# The generalised eigenproblem of closed-shell theory, worked through to LiH

## Premises and notation

I use $M$ linearly independent, square-integrable basis functions $\chi_1,\dots,\chi_M$. An orbital is $\varphi=\sum_\mu x_\mu\chi_\mu$, and I collect its coefficients in the column $c=(x_1,\dots,x_M)^T$. The closed-shell Fock operator $\hat f$ is Hermitian, and I assume that its matrix elements in this basis are finite. The overlap and Fock matrices,

$$S_{\mu\nu}=\langle\chi_\mu|\chi_\nu\rangle,\qquad F_{\mu\nu}=\langle\chi_\mu|\hat f|\chi_\nu\rangle,$$

are then both Hermitian. Requiring $(\hat f-\varepsilon)\varphi$ to be orthogonal to every basis function gives the Roothaan equation

$$Fc=\varepsilon Sc,\qquad c\neq0. \tag{1}$$

A dagger denotes the conjugate transpose, and $\mathbf 1$ is the unit matrix. I hold fixed the density from which $\hat f$ is built, so that (1) is a linear problem. Problems 1 to 5 rest on a Hermitian $F$ and a positive-definite $S$ of finite size, and therefore apply to each step of a self-consistent iteration as well as to its converged matrix.

## Problem 1. Real eigenvalues

*Show that $S$ is positive definite, that the eigenvalues of (1) are real, and that eigenvectors with different eigenvalues are orthogonal in the metric $S$. Would a Hermitian, invertible $S$ be enough?*

**Solution.** I start from the squared norm of the orbital,

$$c^\dagger Sc=\langle\varphi|\varphi\rangle .$$

Linear independence means that $\varphi$ is not the zero function when $c\neq0$. Hence $c^\dagger Sc>0$, which is the definition of positive definiteness.

Next I multiply (1) from the left by $c^\dagger$ and divide by this positive number:

$$\varepsilon=\frac{c^\dagger Fc}{c^\dagger Sc}.$$

The numerator equals its own complex conjugate because $F^\dagger=F$, so $\varepsilon$ is real.

For two solutions $c_j$ and $c_k$ I evaluate $c_j^\dagger Fc_k$ twice. With $F$ acting to the right it is $\varepsilon_k\,c_j^\dagger Sc_k$. With the adjoint equation $c_j^\dagger F=\varepsilon_jc_j^\dagger S$ it is $\varepsilon_j\,c_j^\dagger Sc_k$. Subtraction gives

$$(\varepsilon_k-\varepsilon_j)\,c_j^\dagger Sc_k=0,$$

so $c_j^\dagger Sc_k=0$ for different eigenvalues.

To settle the last question I try

$$F=\begin{pmatrix}0&1\\1&0\end{pmatrix},\qquad S=\begin{pmatrix}1&0\\0&-1\end{pmatrix}.$$

Here $\det(F-zS)=-z^2-1$, with the roots $\pm i$. The eigenvectors $(1,\pm i)^T$ have $c^\dagger Sc=0$, which blocks the division made above. A Hermitian, invertible $S$ is therefore not enough.

## Problem 2. A full orthonormal set

*Construct $M$ solutions of (1) that are orthonormal in the metric $S$, allowing for degenerate eigenvalues. Find how much freedom remains in them.*

**Solution.** The spectral theorem for Hermitian matrices gives $S=U\sigma U^\dagger$, with $U$ unitary and $\sigma$ diagonal. Each diagonal element $\sigma_\mu$ is the value of $c^\dagger Sc$ for a column of $U$, and is positive by Problem 1. I can thus define

$$X=U\sigma^{-1/2}U^\dagger,\qquad X^\dagger SX=\mathbf 1 .$$

The matrix $X^\dagger FX$ is Hermitian. A second use of the spectral theorem supplies a unitary $V$ with $V^\dagger X^\dagger FXV=\boldsymbol\varepsilon$, where $\boldsymbol\varepsilon$ is real and diagonal, whether or not its elements coincide. I order them as $\varepsilon_1\le\varepsilon_2\le\dots\le\varepsilon_M$. With $C=XV$ I have

$$C^\dagger SC=\mathbf 1,\qquad C^\dagger FC=\boldsymbol\varepsilon. \tag{2}$$

The determinant of the first relation is $|\det C|^2\det S=1$, so $C$ is invertible. Together the two relations say $C^\dagger(FC-SC\boldsymbol\varepsilon)=0$, and removing the invertible factor leaves

$$FC=SC\boldsymbol\varepsilon. \tag{3}$$

The columns $c_1,\dots,c_M$ of $C$ solve (1), and by (2) the corresponding orbitals are orthonormal.

To see that I have missed no eigenvalue, I take the determinant of $C^\dagger(F-zS)C=\boldsymbol\varepsilon-z\mathbf 1$:

$$\det(F-zS)=\det S\,\prod_{k=1}^M(\varepsilon_k-z).$$

The $\varepsilon_k$ are all the roots of the secular determinant, with their multiplicities. The left side does not contain $X$, so any other matrix with $X^\dagger SX=\mathbf 1$ leads to the same spectrum.

Finally, let $C'=CW$ also satisfy (2). Substitution gives $W^\dagger W=\mathbf 1$ and $W^\dagger\boldsymbol\varepsilon W=\boldsymbol\varepsilon$, so $W$ is unitary and commutes with $\boldsymbol\varepsilon$. This means $(\varepsilon_j-\varepsilon_k)W_{jk}=0$. The remaining freedom is a phase for each nondegenerate column and a unitary mixing within each degenerate level.

## Problem 3. Completeness and the spectral form

*Express $S^{-1}$ and $F$ through $C$ and $\boldsymbol\varepsilon$. Deduce the properties of the closed-shell density matrix.*

**Solution.** The first relation in (2) says that $C^\dagger S$ is a left inverse of $C$. Since $C$ is square, it is a right inverse too, and $CC^\dagger S=\mathbf 1$. This is the completeness relation

$$CC^\dagger=\sum_{k=1}^Mc_kc_k^\dagger=S^{-1}. \tag{4}$$

Multiplying (3) from the right by $C^{-1}=C^\dagger S$ gives the spectral form

$$F=SC\boldsymbol\varepsilon C^\dagger S=\sum_{k=1}^M\varepsilon_k\,(Sc_k)(Sc_k)^\dagger. \tag{5}$$

The trace of (4) and the trace of $S^{-1}F=C\boldsymbol\varepsilon C^{-1}$ yield two sum rules:

$$\sum_{\mu,k}|C_{\mu k}|^2=\sum_\mu\frac1{\sigma_\mu},\qquad \sum_k\varepsilon_k=\operatorname{tr}(S^{-1}F). \tag{6}$$

The first is independent of $F$. If the basis approaches linear dependence, so that one $\sigma_\mu$ tends to zero, the sum of the squared coefficients diverges although every orbital stays normalised.

For $2n$ electrons I occupy the lowest $n$ orbitals doubly and define the density matrix

$$P=2\sum_{k=1}^nc_kc_k^\dagger .$$

The orthonormality $c_j^\dagger Sc_k=\delta_{jk}$ gives $\operatorname{tr}(PS)=2n$ and $PSP=2P$. By (1), $FPS=2\sum_{k\le n}\varepsilon_k(Sc_k)(Sc_k)^\dagger$. This matrix is Hermitian, so it equals its adjoint: $FPS=SPF$. Splitting the sum in (4) into occupied and empty orbitals, I also obtain

$$\sum_{k>n}c_kc_k^\dagger=S^{-1}-\tfrac12P. \tag{7}$$

The overlap and density matrices thus determine the space of the empty orbitals.

## Problem 4. The min-max characterisation

*For $c\neq0$ define the Rayleigh quotient $\rho(c)=c^\dagger Fc/c^\dagger Sc$, the expectation value of $\hat f$ in the orbital $\varphi$. Prove that*

$$\varepsilon_k=\min_{\dim\mathcal V=k}\ \max_{c\in\mathcal V,\ c\neq0}\ \frac{c^\dagger Fc}{c^\dagger Sc}, \tag{8}$$

*where $\mathcal V$ runs over the $k$-dimensional subspaces of $\mathbb C^M$.*

**Solution.** Any column can be expanded as $c=Cy$ with $y=C^\dagger Sc$. By (2),

$$\rho(c)=\frac{\sum_j\varepsilon_j|y_j|^2}{\sum_j|y_j|^2}.$$

The quotient is a weighted mean of the eigenvalues with non-negative weights. It therefore lies between the smallest and the largest eigenvalue whose $y_j$ is nonzero, and in particular

$$\varepsilon_1\le\rho(c)\le\varepsilon_M. \tag{9}$$

The inner maximum in (8) exists because $\rho$ is unchanged by rescaling $c$ and is continuous on the compact unit sphere of $\mathcal V$.

I first bound this maximum from below. The span of $c_k,\dots,c_M$ has dimension $M-k+1$. Its dimension and that of $\mathcal V$ add up to $M+1$, so the two subspaces share a nonzero vector. For that vector $y_1,\dots,y_{k-1}$ vanish, and $\rho\ge\varepsilon_k$. The maximum over any $\mathcal V$ is thus at least $\varepsilon_k$.

Then I exhibit a subspace that reaches the bound. On the span of $c_1,\dots,c_k$ the weighted mean contains no eigenvalue above $\varepsilon_k$, and it equals $\varepsilon_k$ at $c=c_k$. The maximum over this subspace is $\varepsilon_k$, which proves (8).

For $k=1$ each subspace is a line, and (8) makes $\varepsilon_1$ the minimum of $\rho$. For $k=M$ the subspace is the whole space, and $\varepsilon_M$ is the maximum of $\rho$.

## Problem 5. Changing the basis or the matrix

*(a) Remove the last basis function at fixed $\hat f$ and locate the new eigenvalues $\tilde\varepsilon_k$. (b) Keep the basis, add a Hermitian matrix $\Delta$ to $F$, and bound the new eigenvalues $\varepsilon_k'$.*

**Solution.** (a) The smaller problem has the same quotient $\rho$, restricted to columns whose last component is zero. Its $k$-dimensional subspaces are among those admitted in (8), so its minimum cannot be lower: $\tilde\varepsilon_k\ge\varepsilon_k$.

For an upper bound I take the span of $c_1,\dots,c_{k+1}$, on which $\rho\le\varepsilon_{k+1}$. Setting the last component to zero is one linear condition and leaves at least $k$ dimensions. The smaller problem thus has a $k$-dimensional subspace on which $\rho\le\varepsilon_{k+1}$. The two bounds give the interlacing

$$\varepsilon_k\le\tilde\varepsilon_k\le\varepsilon_{k+1},\qquad k=1,\dots,M-1. \tag{10}$$

Read in reverse, (10) says that adding a basis function at fixed $\hat f$ cannot raise the $k$-th eigenvalue.

(b) Let $\lambda_{\min}$ and $\lambda_{\max}$ be the extreme eigenvalues of $\Delta c=\lambda Sc$. By (9), applied to $\Delta$, the quotient of every column changes by an amount between these two numbers. Taking maxima and then minima preserves such inequalities, so (8) gives

$$\lambda_{\min}\le\varepsilon_k'-\varepsilon_k\le\lambda_{\max}. \tag{11}$$

A shift of the energy zero, $\hat f\to\hat f+w$, corresponds to $\Delta=wS$. Both bounds then equal $w$, and every level moves by $w$.

## Problem 6. Two functions in closed form

*Solve (1) for the real matrices*

$$F=\begin{pmatrix}a&\beta\\\beta&b\end{pmatrix},\qquad S=\begin{pmatrix}1&s\\s&1\end{pmatrix},$$

*with $|s|<1$, $a<b$ and $\beta\neq as$.*

**Solution.** The eigenvalues of $S$ are $1\pm s$, so $S$ is positive definite. I introduce

$$m=\tfrac12(a+b),\qquad\delta=\tfrac12(b-a),\qquad g=\beta-ms .$$

Under $F\to F+wS$ the mean $m$ moves by $w$, while $\delta$ and the coupling $g$ stay unchanged. With $\varepsilon=m+v$, the secular equation $(a-\varepsilon)(b-\varepsilon)-(\beta-\varepsilon s)^2=0$ becomes

$$(1-s^2)v^2+2gsv-\delta^2-g^2=0 .$$

Its roots give, with the upper sign for $\varepsilon_1$,

$$\varepsilon_{1,2}=m+\frac{-gs\mp\sqrt{g^2+(1-s^2)\delta^2}}{1-s^2}. \tag{12}$$

Each basis function taken alone has the eigenvalue $a$ or $b$, so (10) requires $\varepsilon_1\le a$ and $b\le\varepsilon_2$. Adding the two roots shows how the outward displacements differ:

$$(\varepsilon_2-b)-(a-\varepsilon_1)=-\frac{2gs}{1-s^2}. \tag{13}$$

For $gs<0$ the upper level rises by more than the lower level falls.

At $\varepsilon=a$ the secular determinant is $-(\beta-as)^2\neq0$, so $\varepsilon_1$ lies strictly below $a$. Then $(\beta-\varepsilon_1s)^2=(a-\varepsilon_1)(b-\varepsilon_1)$ is positive, and I may solve the first row of (1) for $c_1\propto(1,t)^T$:

$$t=\frac{\varepsilon_1-a}{\beta-\varepsilon_1s}.$$

The squared norm of $(1,t)^T$ in the metric $S$ is $D=1+2st+t^2$. Since $S(1,t)^T=(1+st,\ s+t)^T$, the direction orthogonal to it in this metric is $(-s-t,\ 1+st)^T$. By Problem 1 this is the second eigenvector, and expanding its squared norm gives $(1-s^2)D$. Hence

$$c_1=\frac1{\sqrt D}\begin{pmatrix}1\\t\end{pmatrix},\qquad c_2=\frac1{\sqrt{(1-s^2)D}}\begin{pmatrix}-s-t\\1+st\end{pmatrix}. \tag{14}$$

In the sum of the outer products $t$ cancels, as (4) demands:

$$c_1c_1^\dagger+c_2c_2^\dagger=\frac1{1-s^2}\begin{pmatrix}1&-s\\-s&1\end{pmatrix}=S^{-1}.$$

## Problem 7. The metric of a LiH model

*Describe the two valence electrons of a LiH molecule by an H 1s function and a nodeless Li 2s function, both normalised:*

$$\chi_1=\sqrt{\frac{\zeta_H^3}{\pi}}\,e^{-\zeta_Hr_H},\qquad\chi_2=\sqrt{\frac{\zeta_L^5}{3\pi}}\,r_Le^{-\zeta_Lr_L}.$$

*Here $r_H$ and $r_L$ are the distances from the two nuclei. Find $s$ for the assumed exponents $\zeta_H=1.0/a_0$ and $\zeta_L=0.65/a_0$ and the assumed separation $R=3.0\,a_0$, where $a_0$ is the Bohr radius.*

**Solution.** I use the spheroidal coordinates $\xi=(r_H+r_L)/R\ge1$ and $\eta=(r_H-r_L)/R\in[-1,1]$. After integration over the azimuth the volume element is $2\pi(R/2)^3(\xi^2-\eta^2)\,d\xi\,d\eta$. The exponentials combine to $e^{-p\xi-q\eta}$, with

$$p=\tfrac12R(\zeta_H+\zeta_L),\qquad q=\tfrac12R(\zeta_H-\zeta_L).$$

The factor $r_L=R(\xi-\eta)/2$ turns the polynomial in the integrand into $\xi^3-\xi^2\eta-\xi\eta^2+\eta^3$. The integral therefore separates term by term:

$$s=\frac{R^4}{8}\sqrt{\frac{\zeta_H^3\zeta_L^5}{3}}\,\bigl(A_3B_0-A_2B_1-A_1B_2+A_0B_3\bigr),$$

where $A_j=\int_1^\infty\xi^je^{-p\xi}d\xi$ and $B_j=\int_{-1}^1\eta^je^{-q\eta}d\eta$. For $q\neq0$, integration by parts gives

$$A_j=\frac{e^{-p}+jA_{j-1}}{p},\qquad B_j=\frac{(-1)^je^{q}-e^{-q}+jB_{j-1}}{q},$$

in which the last term of each numerator is absent for $j=0$.

With $p=2.475$ and $q=0.525$ I find $s=0.4770$. The eigenvalues of $S$ are 0.523 and 1.477, so the metric is positive definite.

## Problem 8. Levels, orbitals and density of the LiH model

*Treat the Li nucleus and its 1s pair as a fixed core whose effect is contained in $F$. Take the assumed Fock elements $a=-7$ eV for H 1s, $b=-4$ eV for Li 2s and $\beta=-5$ eV between them. Find the levels and orbitals, rebuild $S^{-1}$ and $F$, and distribute the two electrons over the atoms.*

**Solution.** All the numbers that follow rest on the assumed parameters and belong to the model. I have $m=-5.50$ eV, $\delta=1.50$ eV and $g=-2.376$ eV, so (12) gives

$$\varepsilon_1=-7.551\ \text{eV},\qquad\varepsilon_2=-0.514\ \text{eV}.$$

The lower level lies 0.551 eV below $a$, and the upper level lies 3.486 eV above $b$. The rise exceeds the fall by 2.935 eV, as (13) requires for $gs<0$.

The coefficient ratio is $t=0.3938$, and (14) gives

$$C=\begin{pmatrix}0.808&-0.801\\ 0.318&1.092\end{pmatrix},$$

with H 1s in the first row and Li 2s in the second. The first orbital has two positive coefficients and hence no node. The second is negative at the Li nucleus, where $\chi_2$ vanishes, and positive far away, because $\zeta_L<\zeta_H$; it therefore has a nodal surface.

Multiplying out the coefficient matrix, I get

$$CC^\dagger=\begin{pmatrix}1.295&-0.618\\ -0.618&1.295\end{pmatrix},$$

which matches $1/(1-s^2)=1.295$ on the diagonal and $-s/(1-s^2)=-0.618$ off it. The two terms of the spectral form (5) are, in eV,

$$F=\begin{pmatrix}-6.960&-5.102\\ -5.102&-3.740\end{pmatrix}+\begin{pmatrix}-0.040&0.102\\ 0.102&-0.260\end{pmatrix},$$

and their sum returns the assumed $a$, $b$ and $\beta$.

The two electrons occupy $c_1$, so $P=2c_1c_1^\dagger$. I define the Mulliken populations as the diagonal elements of $PS$:

$$N_H=\frac{2(1+st)}{D}=1.552,\qquad N_L=\frac{2t(s+t)}{D}=0.448.$$

They add up to $\operatorname{tr}(PS)=2$. Relative to one valence electron per atom, this partition moves 0.552 of an electron from Li to H.

With a single empty orbital, (7) reads $c_2c_2^\dagger=S^{-1}-\tfrac12P$. Inserting it in (5) gives

$$F=\varepsilon_2S-\tfrac12(\varepsilon_2-\varepsilon_1)\,SPS,$$

so the overlap, the density and the two levels determine the model's Fock matrix.

## Problem 9. Min-max in the LiH model

*Recover both levels as extrema of the Rayleigh quotient. Decide whether the lower eigenvalue of $F$ alone is the expectation value of any orbital in this basis. Then bound the response of the levels when $a$ is raised by $d=0.5$ eV at fixed $b$, $\beta$ and $s$.*

**Solution.** The eigenvectors (14) are real, so I can search over $c=(\cos\theta,\sin\theta)^T$ with $0\le\theta<\pi$. The quotient is

$$\rho(\theta)=\frac{a\cos^2\theta+b\sin^2\theta+\beta\sin2\theta}{1+s\sin2\theta}.$$

For $M=2$, (8) identifies $\varepsilon_1$ with its minimum and $\varepsilon_2$ with its maximum. I locate both numerically and list them with four fixed trial orbitals.

| Orbital | $\theta/\pi$ | $\rho$ (eV) |
|---|---|---|
| H 1s alone | 0 | -7.000 |
| minimum | 0.119 | -7.551 |
| equal coefficients, same sign | 1/4 | -7.109 |
| Li 2s alone | 1/2 | -4.000 |
| maximum | 0.701 | -0.514 |
| equal coefficients, opposite sign | 3/4 | -0.956 |

The extreme values agree with (12). Their angles satisfy $\tan\theta=t$ and $\tan\theta=-(1+st)/(s+t)$, the directions of the two columns in (14). The four trial values lie between the extremes, in accord with (9).

Setting $s=0$ in (12) gives the eigenvalues of $F$ alone, $m\mp\sqrt{\delta^2+\beta^2}$. The lower one is -10.720 eV, which is 3.170 eV below $\varepsilon_1$. By (9), no combination of the two basis functions has this expectation value. It is the minimum of $c^\dagger Fc/c^\dagger c$, whose denominator omits the overlap term of the orbital's squared norm.

How much does this omission matter as the orbital runs through all real combinations of the two functions? I plot both quotients against $\theta$ for $a=-7$ eV, $b=-4$ eV, $\beta=-5$ eV and $s=0.4770$. The Rayleigh quotient $\rho$ stays between $\varepsilon_1$ and $\varepsilon_2$ and touches them at $\theta/\pi=0.119$ and 0.701, whereas $c^\dagger Fc/c^\dagger c$ agrees with it for either basis function alone but falls well below $\varepsilon_1$, to -10.720 eV, in the range where the coefficients have the same sign.

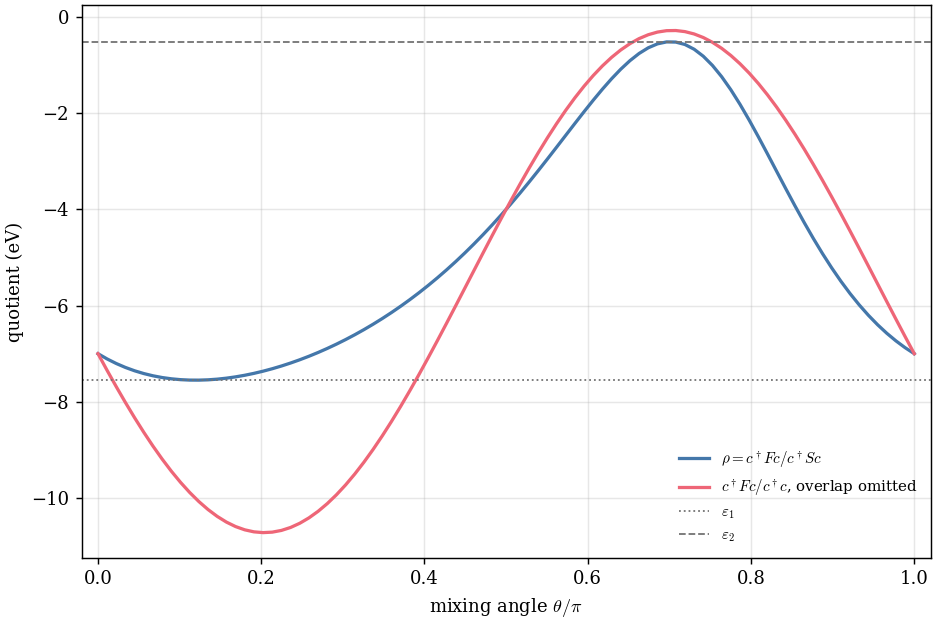

Raising $a$ corresponds to $\Delta=\operatorname{diag}(d,0)$, for which

$$\det(\Delta-\lambda S)=\lambda\left[(1-s^2)\lambda-d\right].$$

The roots are $0$ and $d/(1-s^2)$. By (11), neither level can fall, and neither can rise by more than 0.647 eV. The second sum rule in (6) adds that the two shifts sum to $\operatorname{tr}(S^{-1}\Delta)=d/(1-s^2)$. Evaluating (12) with $a+d$ in place of $a$, I find that the occupied level rises by 0.312 eV and the empty level by 0.336 eV. Each shift lies within the min-max bounds, and their sum is 0.647 eV.